Löwdin downfolding of a metal–oxygen–metal bridge: norm, hopping and interaction

Two metal d orbitals and the oxygen p orbital between them form the smallest model in which eliminating a ligand produces hopping, a norm matrix and a renormalised interaction together. The bridge below is a model with one d orbital per metal site. Every energy parameter is assumed, so the numbers belong to the model.

1. Model and conventions

We count holes. The vacuum has filled d and p orbitals, and c†(m,σ) creates a hole with spin σ in orbital m = d1, d2 or p. The d level is the zero of energy.

H = Δ Σσ n(p,σ) + t Σσ Σi [c†(di,σ) c(p,σ) + h.c.] + U_d Σi n(di,↑) n(di,↓) + U_p n(p,↑) n(p,↓)

Here i = 1, 2, and Δ > 0 is the energy needed to move a hole from d to p. The coupling t is real and positive. If the two lobes of the p orbital give couplings of opposite sign, changing the sign of the orbital d2 makes both equal to +t and leaves the interaction unchanged.

Assumed parameters: t = 1.2 eV, Δ = 4 eV, U_d = 8 eV, U_p = 4 eV.

In the order d1, d2, p the one-hole matrix is

    ( 0  0  t )
    ( 0  0  t )
    ( t  t  Δ )

2. The general statement

Split the orbitals into a kept set P and an eliminated set Q. The one-particle equation Hψ = Eψ becomes

H_PP ψ_P + H_PQ ψ_Q = E ψ_P
H_QP ψ_P + H_QQ ψ_Q = E ψ_Q

If E is not an eigenvalue of H_QQ, the second line gives ψ_Q = (E − H_QQ)⁻¹ H_QP ψ_P. The first line then reads H_eff(E) ψ_P = E ψ_P with

H_eff(E) = H_PP + H_PQ (E − H_QQ)⁻¹ H_QP

This matrix depends on the energy being sought. Choose a fixed real E0 that is not an eigenvalue of H_QQ, and write R = (E0 − H_QQ)⁻¹. The Taylor expansion to first order in E − E0 gives

[H_eff(E0) − E0] φ = (E − E0) N φ
N = 1 − dH_eff/dE at E0 = 1 + H_PQ R² H_QP

N is Hermitian and its eigenvalues are at least 1, because the added term has the form A†A with A = R H_QP. The substitution φ = N^(−1/2) v therefore turns the equation into an ordinary Hermitian one, h v = E v, with

h = E0 + N^(−1/2) [H_eff(E0) − E0] N^(−1/2)

The same h is a projection of the full H. Define the matrix W, whose columns are the orbitals of the small model, by its two blocks:

W_P = N^(−1/2),  W_Q = R H_QP N^(−1/2)

Its columns are orthonormal:

W†W = N^(−1/2) (1 + H_PQ R² H_QP) N^(−1/2) = 1

For W†HW we need R H_QQ R. Since H_QQ = E0 − R⁻¹, this equals E0 R² − R. Hence

W†HW = N^(−1/2) [H_PP + 2 H_PQ R H_QP + H_PQ (E0 R² − R) H_QP] N^(−1/2)
     = N^(−1/2) [H_eff(E0) + E0 (N − 1)] N^(−1/2)
     = h

The interaction has to be projected on the same orbitals. Let f†(i,σ) create a hole in column i of W. Within the kept space c(m,σ) becomes Σi W_mi f(i,σ), and an on-site interaction Σm U_m n(m,↑) n(m,↓) becomes

Σ_ijkl U_ijkl f†(i,↑) f(j,↑) f†(k,↓) f(l,↓)
U_ijkl = Σm U_m W*_mi W_mj W*_mk W_ml

For a single kept d orbital N is a number. Then Z = 1/N is the d weight of the column, and the projected interaction is Z² U_d plus the ligand terms Σ U_m |W_m|⁴ over m in Q. With several kept orbitals N is a matrix, and the bridge shows what this changes.

3. Downfolding the bridge

Keep d1 and d2, and eliminate p. Let M be the 2 × 2 matrix with all entries 1. It has eigenvalue 2 on the even combination (d1 + d2)/√2 and 0 on the odd combination (d1 − d2)/√2. For E0 < Δ,

H_eff(E0) = −[t²/(Δ − E0)] M
N = 1 + [t²/(Δ − E0)²] M

The odd combination has norm 1. The even one has norm 1/Z with

Z = 1 / [1 + 2t²/(Δ − E0)²]

Because M/2 projects on the even combination,

N^(−1/2) = 1 + (√Z − 1) M/2

First choose E0 = 0, the bare d level, and call the weight there Z₀. The even eigenvalue of h is −2 Z₀ t²/Δ and the odd one is 0. Thus

h = −τ₀ M,  τ₀ = Z₀ t²/Δ = t²Δ/(Δ² + 2t²)

The off-diagonal element −τ₀ is the hopping between the metal sites, and the diagonal element −τ₀ shifts both site energies. The factor Z₀ is the d weight of the even orbital. A site orbital is an equal mixture of even and odd, so its total d weight is (1 + Z₀)/2.

Numbers at E0 = 0:
- Z₀ = 0.847
- t²/Δ, without the norm: 0.360 eV
- τ₀, with the norm: 0.305 eV

4. Comparison with the closed solution

The odd combination does not couple to p and has energy 0. The even combination couples to p with strength √2 t, so its energies solve E² − ΔE − 2t² = 0. The lower root is −G and the upper root is Δ + G, where

G = [√(Δ² + 8t²) − Δ]/2,  G(Δ + G) = 2t²

The second relation gives both errors at E0 = 0 in closed form. Without the norm the even level is −2t²/Δ, and

2t²/Δ − G = G²/Δ

With the norm it is −2τ₀, and Δ² + 2t² = Δ² + ΔG + G² leads to

G − 2τ₀ = G [1 − Δ(Δ + G)/(Δ² + ΔG + G²)] = G³/(Δ² + 2t²)

Since G < 2t²/Δ, the first error is below 4t⁴/Δ³ and the second is below 8t⁶/Δ⁵. The norm removes the error of order t⁴. The signs also differ: omitting the norm puts the level too low, while the normalised model puts it too high. The lowest level of a projection of H can never lie below that of H.

The plot below shows the lowest one-hole level as a function of t at fixed Δ = 4 eV, with E0 = 0 for both downfolded curves. The three curves merge at small t. As t grows, the level without the norm falls increasingly below the closed solution, while the normalised level stays slightly above it and much closer.

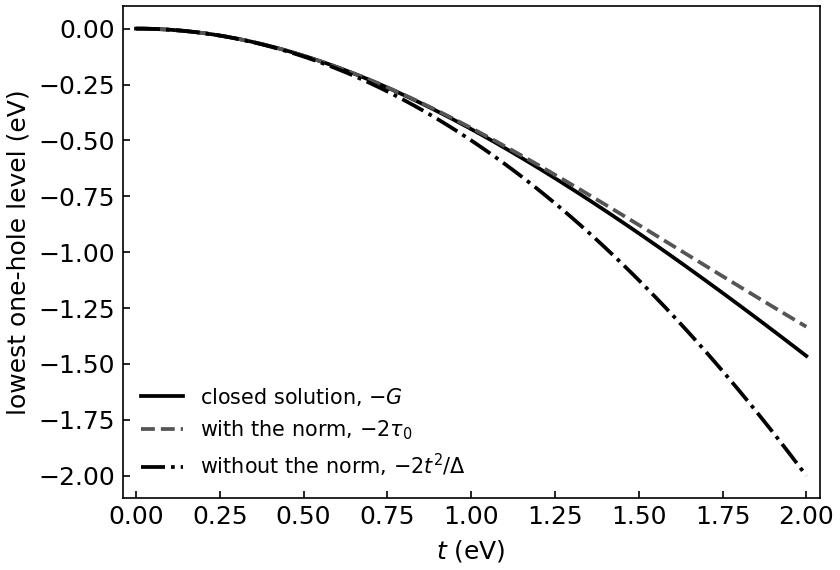

Lowest one-hole level:
- closed solution, −G: −0.6230 eV
- downfolded with the norm: −0.6102 eV
- downfolded without the norm: −0.7200 eV

Now choose E0 = −G. The even eigenvalue of H_eff(−G) is −2t²/(Δ + G) = −G, so the bracket H_eff(E0) − E0 vanishes on the even combination. The odd eigenvalue of h is E0 + (0 − E0) = 0. Both d-like levels are therefore reproduced exactly, and

h = −τ_G M,  τ_G = G/2 = t²/(Δ + G)

No factor Z stands in front of this hopping. For a general E0 < Δ the hopping parameter is

τ = Z t²/(Δ − E0) − (1 − Z) E0/2

The familiar form Z t²/Δ is its value at E0 = 0. At E0 = −G the second term supplies what the factor Z takes from the first. The orbitals still carry the norm, with weight

Z_G = 1/[1 + 2t²/(Δ + G)²] = (Δ + G)/(Δ + 2G)

This is the d weight of the true lowest one-hole state. Here Z_G = 0.881 and τ_G = 0.311 eV.

5. The projected interaction

The entries of W follow from N^(−1/2). On its own metal site a column has amplitude a, on the other metal site b, and on oxygen c:

a = (1 + √Z)/2,  b = −(1 − √Z)/2,  c = −√[(1 − Z)/2]

The symmetry of the bridge leaves three different values of U_ijkl. They belong to four equal site indices (U), three equal indices (X), and two of each (V):

U = U_d (a⁴ + b⁴) + U_p c⁴ = U_d (1 + 6Z + Z²)/8 + (U_p/4) (1 − Z)²
V = 2U_d a²b² + U_p c⁴ = (1 − Z)² (U_d/8 + U_p/4)
X = U_d ab(a² + b²) + U_p c⁴ = −U_d (1 − Z²)/8 + (U_p/4) (1 − Z)²

U is the on-site repulsion. V multiplies the repulsion between opposite spins on different sites, the spin exchange and the pair hopping. X multiplies hopping that depends on the occupation by the opposite spin:

X Σσ [f†(1,σ) f(2,σ) + h.c.] [n(1,−σ) + n(2,−σ)]

If one hole of opposite spin is present, the hopping amplitude is −τ + X instead of −τ.

Values at E0 = −G:
- U = 7.08 eV
- V = 0.0282 eV
- X = −0.209 eV
- −τ_G = −0.311 eV
- −τ_G + X = −0.521 eV

X is negative here and strengthens the hopping in the presence of the other spin. A model that keeps U and τ alone omits this term.

How does this fit the rule Z² U_d? Put two holes of opposite spin into the even orbital. Its amplitude on each metal site is √(Z/2) and on oxygen −√(1 − Z), so the interaction energy is

K = U_d Z²/2 + U_p (1 − Z)²

The factor Z² is the square of the d weight, and the factor 1/2 arises because this weight is shared by two metal sites. For the site orbital neither simple square is right:
- Z² in place of (1 + 6Z + Z²)/8 is too small by (1 − Z)(1 + 7Z)/8, because Z is the weight of the even orbital.
- The square of the site orbital's own d weight, (1 + Z)²/4, is too large by (1 − Z)²/8, because part of that weight sits on the other metal site.

Both differences vanish at Z = 1. The safe rule is to build W first and to insert it into U_ijkl.

6. Two holes: what the projection keeps and what it leaves out

Multiply U_d and U_p by a common factor λ and consider one hole of each spin. At λ = 0 the lowest level is −2G, with both holes in the even orbital. It is not degenerate, since G > 0. With E0 = −G this state lies in the kept space, so first-order perturbation theory gives the same slope in the full and in the projected model:

dE/dλ at λ = 0 = K(Z_G) = 3.16 eV

The models differ from second order on. The kept space contains the one-hole levels −G and 0, while the upper level Δ + G is left out. Its orbital has amplitude √[(1 − Z)/2] on each metal site and √Z on oxygen, with Z = Z_G. The interaction connects the initial state to states with one or two holes in this orbital:

K1 = √[Z(1 − Z)] [U_d Z/2 − U_p (1 − Z)]
K2 = Z(1 − Z) (U_d/2 + U_p)

One excited hole costs Δ + 2G and can have either spin. Two excited holes cost twice as much. States with one hole in the upper orbital and one in the odd orbital do not contribute, because they are odd under exchange of the metal sites. The full level therefore lies below the projected one by λ²B + O(λ³), with

B = 2K1²/(Δ + 2G) + K2²/[2(Δ + 2G)] = 0.438 eV

At λ = 1 both models can be diagonalised directly, the full one as a 9 × 9 matrix and the projected one as a 4 × 4 matrix.

Lowest two-hole level at λ = 1:
- full bridge: −0.7296 eV
- projected model with U, V and X: −0.7172 eV
- difference: 0.0124 eV

The projected level is the higher one; by the variational principle it cannot lie below the full one. Thus E0 = −G makes the two d-like one-hole levels exact and the two-hole ground energy correct to first order in the interaction. The remaining difference comes from the relaxation of the holes into the eliminated upper orbital.

7. Recipe

1. Choose P, Q and E0, and form H_eff(E0) and the matrix N.
2. Form h = E0 + N^(−1/2) [H_eff(E0) − E0] N^(−1/2). The added E0 restores the original energy zero.
3. Build W from the same N and E0, and check W†W = 1 and W†HW = h.
4. Insert W into U_ijkl. Use Z² U_d plus ligand terms when a single d orbital is kept.
5. State E0 along with τ and U, since Z, τ and U depend on it.